Calibration uncertainty floor from a shared model discrepancy

1. Premises and notation

I calibrate one real parameter θ of a simulator against N ≥ 1 repeated readings z₁, z₂, … of one quantity. My results hold under four premises.

(a) Linear response. The simulator's output for that quantity is b + sθ. The offset b and the sensitivity s ≠ 0 are known and are the same for every reading.

(b) Shared discrepancy. What the instrument would report without noise differs from the simulator's output at the true θ by an amount δ. One value of δ is common to all N readings. I do not know it, and I describe it by a Gaussian distribution with mean zero and known variance τ² > 0.

(c) Independent noise. Reading i carries its own error εᵢ, Gaussian with mean zero and known variance σ² > 0.

(d) Gaussian prior. Before I see the data, θ is Gaussian with mean m₀ and variance P₀ > 0. The variables θ, δ and all the εᵢ are mutually independent.

I subtract the known offset and work with yᵢ = zᵢ − b, so that

yᵢ = sθ + δ + εᵢ,  i = 1, …, N.  (1)

A bar denotes the arithmetic mean over the N readings, ⟨ ⟩ an expectation and ᵀ a transpose. I collect the yᵢ in a column y, write u for the column of N ones, and write I for the N × N unit matrix. I use three abbreviations, each with the unit of a squared reading:

v = σ²/N,  V = τ² + v,  A = s²P₀.  (2)

Here v is the variance of the mean noise, V is the variance of discrepancy plus mean noise, and A is the prior variance of the simulator's output.

2. The likelihood with the discrepancy integrated out

At fixed θ, the residual r = y − sθu has the components δ + εᵢ. These are linear combinations of independent Gaussian variables, so r is Gaussian with mean zero, and its covariance matrix C determines its distribution. By independence the mixed products average to zero. This leaves ⟨rᵢrⱼ⟩ = τ² for i ≠ j and ⟨rᵢ²⟩ = τ² + σ², or

C = σ²I + τ²uuᵀ.  (3)

To invert C I find its eigenvectors. Since uᵀu = N, I have Cu = (σ² + Nτ²)u. For any column d with uᵀd = 0, the second term of (3) gives nothing and Cd = σ²d. The eigenvalues are therefore σ² + Nτ², once, and σ², N − 1 times. All are positive, so C is invertible and the likelihood is

p(y | θ) = (2π)^(−N/2) (det C)^(−1/2) exp(−½ rᵀC⁻¹r).  (4)

The prefactor does not contain θ. I split the residual along the two eigenspaces:

r = (ȳ − sθ)u + d,  d = y − ȳu.

The components of d sum to zero, so uᵀd = 0 as required. The matrix C⁻¹ divides each part by its eigenvalue, and the cross terms vanish by orthogonality. Hence

rᵀC⁻¹r = N(ȳ − sθ)²/(σ² + Nτ²) + dᵀd/σ² = (ȳ − sθ)²/V + dᵀd/σ²,  (5)

where the second form follows from (σ² + Nτ²)/N = V.

The parameter θ enters (5) through the first term alone. For inference about θ, the N readings are thus equivalent to the single reading ȳ with error variance V. The components of d are yᵢ − ȳ, from which both sθ and δ cancel by (1). The scatter of the repeats about their mean therefore has the same distribution for every τ and gives me no information about the size of the discrepancy.

3. The posterior

By Bayes' theorem the posterior density is proportional to the prior density times the likelihood. I take logarithms, insert (5) and gather everything independent of θ in a constant:

−2 ln p(θ | y) = (θ − m₀)²/P₀ + (ȳ − sθ)²/V + const.

Expanding both squares gives

−2 ln p(θ | y) = (1/P₀ + s²/V)θ² − 2(m₀/P₀ + sȳ/V)θ + const.

A Gaussian with mean m and variance P has −2 ln p = θ²/P − 2mθ/P + const. My expression has this form with a positive coefficient of θ², so the posterior is Gaussian. Matching the coefficients of θ² gives its variance:

P(N) = [1/P₀ + s²/(τ² + σ²/N)]⁻¹ = P₀V/(A + V).  (6)

Matching the coefficients of θ gives m = P(N)(m₀/P₀ + sȳ/V) = (Vm₀ + sP₀ȳ)/(A + V). I rewrite this as a correction to the prior mean with a gain K:

m = m₀ + K(ȳ − sm₀),  K = sP₀/(A + V).  (7)

The values of the readings do not appear in (6), so I can evaluate the posterior variance before any measurement is made.

4. The floor and the approach to it

As N → ∞, the noise contribution v tends to zero and V tends to τ². Equation (6) is continuous in V there, so

P∞ = [1/P₀ + s²/τ²]⁻¹ = P₀τ²/(A + τ²).  (8)

This limit is positive because τ² > 0, and it does not contain σ. Its reciprocal is a sum of two positive terms, so P∞ lies below both P₀ and τ²/s². For a broad prior, P₀ → ∞, it tends to τ²/s², which is the discrepancy variance converted to the units of θ².

To show that the limit is a floor, I subtract (8) from (6). Over the common denominator (A + V)(A + τ²), the numerator is P₀ times

V(A + τ²) − τ²(A + V) = A(V − τ²) = Av.

Multiplying numerator and denominator by N, I obtain

P(N) − P∞ = P₀Aσ² / {(A + τ²)[N(A + τ²) + σ²]}.  (9)

The right side is positive and strictly decreasing in N. Every additional reading lowers the posterior variance, and no finite number of readings brings it down to P∞.

Next I find how many readings bring the variance within a chosen fraction η > 0 of the floor. Dividing (9) by (8) gives

P(N)/P∞ − 1 = Aσ² / {τ²[N(A + τ²) + σ²]}.

This is at most η when N(A + τ²) + σ² ≥ Aσ²/(ητ²), that is, when

N ≥ σ²(A − ητ²) / [ητ²(A + τ²)].  (10)

For a broad prior the right side tends to σ²/(ητ²).

I can also express the saturation as a count. A number n of readings with noise variance σ² and no discrepancy would have a mean with error variance σ²/n. Setting this equal to V defines the effective number of readings,

n = σ²/V = N/(1 + Nτ²/σ²).  (11)

It increases with N toward σ²/τ² and stays below that value.

5. The direction that the data leave undetermined

To locate the remaining uncertainty, I derive (6) again with δ kept as a second unknown. At fixed θ and δ the readings are independent, and the sum of squared residuals is Σ(yᵢ − sθ − δ)² = N(ȳ − sθ − δ)² + dᵀd. With the two priors this gives

−2 ln p(θ, δ | y) = (θ − m₀)²/P₀ + δ²/τ² + (ȳ − sθ − δ)²/v + const.  (12)

The joint posterior is Gaussian. Its inverse covariance H is half the matrix of second derivatives of (12) with respect to θ and δ:

H₁₁ = 1/P₀ + s²/v,  H₁₂ = H₂₁ = s/v,  H₂₂ = 1/τ² + 1/v.

In the determinant the terms s²/v² cancel, leaving

det H = 1/(P₀τ²) + 1/(P₀v) + s²/(τ²v) = (A + V)/(P₀τ²v).

Inverting the 2 × 2 matrix gives the posterior moments

Var θ = H₂₂/det H = P₀V/(A + V),
Var δ = H₁₁/det H = τ²(A + v)/(A + V),
Cov(θ, δ) = −H₁₂/det H = −sP₀τ²/(A + V).  (13)

The first line reproduces (6). For the combination sθ + δ, I add s² Var θ, Var δ and 2s Cov(θ, δ):

Var(sθ + δ) = [AV + τ²(A + v) − 2Aτ²]/(A + V) = v(A + τ²)/(A + V).  (14)

This tends to zero as N → ∞, so repetition determines the sum sθ + δ to any desired precision. It does not determine how the sum is divided. The replacement θ → θ + a, δ → δ − sa leaves every reading in (1) unchanged, whatever the shift a. Along that line the last term of (12) is constant, and the two prior terms supply a coefficient 1/P₀ + s²/τ² for a². By (8) this coefficient is 1/P∞. The floor is therefore the variance in θ that the priors allow along the line on which the likelihood is constant.

6. The floor bounds every estimator

Let T be any estimate of θ computed from the readings, with finite mean-square error. I write T − θ = (T − m) + (m − θ) and average its square over the posterior. At given y, the difference T − m is fixed and m − θ has mean zero, so the cross term vanishes:

⟨(T − θ)² | y⟩ = (T − m)² + P(N).

Since P(N) does not depend on y, a further average over the data gives

⟨(T − θ)²⟩ = ⟨(T − m)²⟩ + P(N) ≥ P(N) > P∞.  (15)

The average here runs over θ, δ and the noise, distributed as in (b), (c) and (d). In this sense no fitting procedure, linear or nonlinear, has a mean-square error below the floor.

7. A fit that omits the discrepancy

Suppose that the data obey (1) but I analyse them with τ set to zero. Then v replaces V in (6) and (7), and the fit returns an estimate m′ and a reported variance Q(N):

m′ = m₀ + K₀(ȳ − sm₀),  K₀ = sP₀/(A + v),  Q(N) = P₀v/(A + v).  (16)

The reported variance tends to zero as N → ∞. To find the actual error, I insert ȳ = sθ + δ + e, where e is the mean of the εᵢ:

m′ − θ = −(1 − K₀s)(θ − m₀) + K₀e + K₀δ.

The three terms are independent and have mean zero, so their variances add. With 1 − K₀s = v/(A + v), the first two contribute P₀v²/(A + v)² + P₀Av/(A + v)², which equals Q(N). The actual mean-square error is thus

R(N) = Q(N) + K₀²τ².  (17)

As N → ∞, the gain K₀ tends to 1/s and R(N) tends to τ²/s², which exceeds P∞ in agreement with (15).

The error m′ − θ is Gaussian with mean zero and variance R(N). I define the coverage as the probability, in the same average as in (15), that the reported interval m′ ± 2√Q(N) contains θ. Integrating the Gaussian density over that interval gives

coverage = erf(√[2Q(N)/R(N)]).  (18)

The coverage tends to zero as N grows. For the interval m ± 2√P(N), the stated variance equals the actual mean-square error, so its coverage is erf(√2) = 95.4 percent for every N.

8. Illustration: boron diffusivity from repeated SIMS profiles

I take a model of a buried boron layer in silicon, annealed for a time t and then profiled N times by secondary-ion mass spectrometry (SIMS). The parameter θ is the diffusivity D. I assume that the concentration c obeys ∂c/∂t = D ∂²c/∂x² with constant D on an unbounded depth axis x, and that c and its gradient fall off fast enough for boundary terms to vanish. As the reading I choose the variance of the depth profile, meaning its second central moment divided by the dose.

Two integrations by parts give, for a weight f(x) equal to 1, x or x²,

d/dt ∫ f c dx = D ∫ f″ c dx.

The first two weights show that dose and centroid are constant. The third shows that the profile variance grows at the rate 2D, and hence by 2Dt over the anneal.

A finite-difference simulator has the same response. On an unbounded grid xⱼ = jh, the explicit scheme adds (DΔt/h²)(cⱼ₊₁ − 2cⱼ + cⱼ₋₁) to cⱼ in each step Δt, with DΔt/h² ≤ 1/2 to keep the concentrations non-negative. In the sum Σ f(xⱼ)cⱼ, a shift of the index moves the second difference from c onto f. The second differences of 1, x and x² are 0, 0 and 2h², so the variance grows by 2DΔt per step for any such grid.

I model the instrument as a convolution with a normalised, depth-independent response of finite variance. Variances add under convolution, so the simulated reading is b + 2tD, where b is the adopted variance of the initial layer plus that of the response. This is premise (a) with s = 2t. The discrepancy δ is the error in the adopted b. It is common to all profiles because I take them from one annealed wafer with one instrument response.

The anneal lasts t = 1000 s, so s = 2000 s. The following values are assumed, and the results belong to this model:

prior mean of D: m₀ = 1 nm²/s
prior standard deviation: √P₀ = 0.2 nm²/s
adopted offset: b = 600 nm²
noise per profile: σ = 200 nm²
shared discrepancy: τ = 100 nm²

I extend the linear response to all real D, as premise (d) requires; the prior then assigns a probability of 2.9 × 10⁻⁷ to negative D.

For N = 20 profiles I take a made-up mean reading of 2800 nm², so ȳ = 2200 nm². Equation (2) gives √v = 44.7 nm², √V = 110 nm² and √A = 400 nm². From (6) and (7), the posterior mean and standard deviation are

D = 1.093 ± 0.053 nm²/s,

and the mean corresponds to 1.09 × 10⁻¹⁴ cm²/s. The floor (8) is

√P∞ = 0.0485 nm²/s = 4.85 × 10⁻¹⁶ cm²/s.

Equations (6), (16), (17) and (18) give the dependence on the number of profiles. The three standard deviations are in nm²/s, and the coverage of the fit that omits δ is in percent.

N        √P(N)     √Q(N)     √R(N)     coverage
1        0.0976    0.0894    0.0980    93.2
5        0.0636    0.0436    0.0646    82.3
20       0.0528    0.0222    0.0542    58.8
100      0.0494    0.0100    0.0509    30.5
1000     0.0486    0.0032    0.0501    10.0

With 20 profiles, the fit that omits δ understates its root-mean-square error by a factor of 2.44. By (11), these profiles are worth 3.33 readings free of discrepancy, against a limit of 4.

To bring the posterior standard deviation within a factor of 1.1 of its floor, I set η = 1.1² − 1 = 0.21 in (10). This gives N ≥ 17.7, so 18 profiles suffice. My 20 profiles already meet that target, and any number of further repeats can lower the standard deviation of D by at most 8.2 percent.

The standard deviation of D is plotted against the number of profiles, with s, P₀, σ = 200 nm² and τ = 100 nm² held fixed. The posterior value √P(N) comes within a factor of 1.1 of the floor at the vertical line and then levels off toward 0.0485 nm²/s. For the fit that omits δ, the reported √Q(N) keeps falling toward zero, while the actual error √R(N) stays just above √P(N) and tends to τ/s = 0.0500 nm²/s.

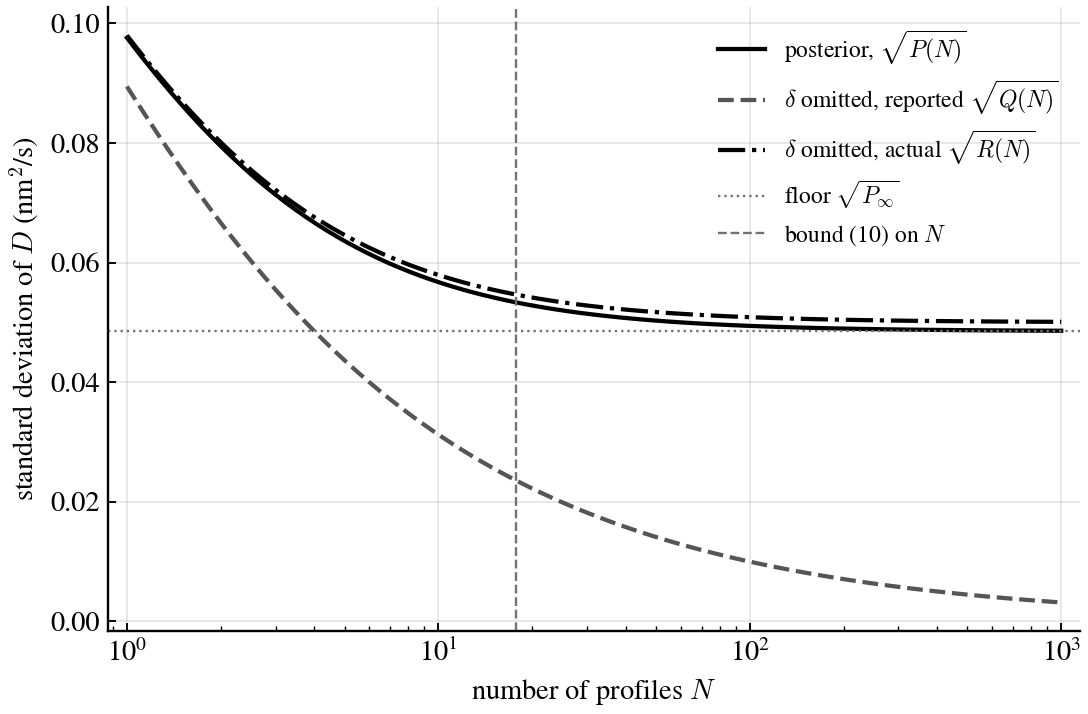

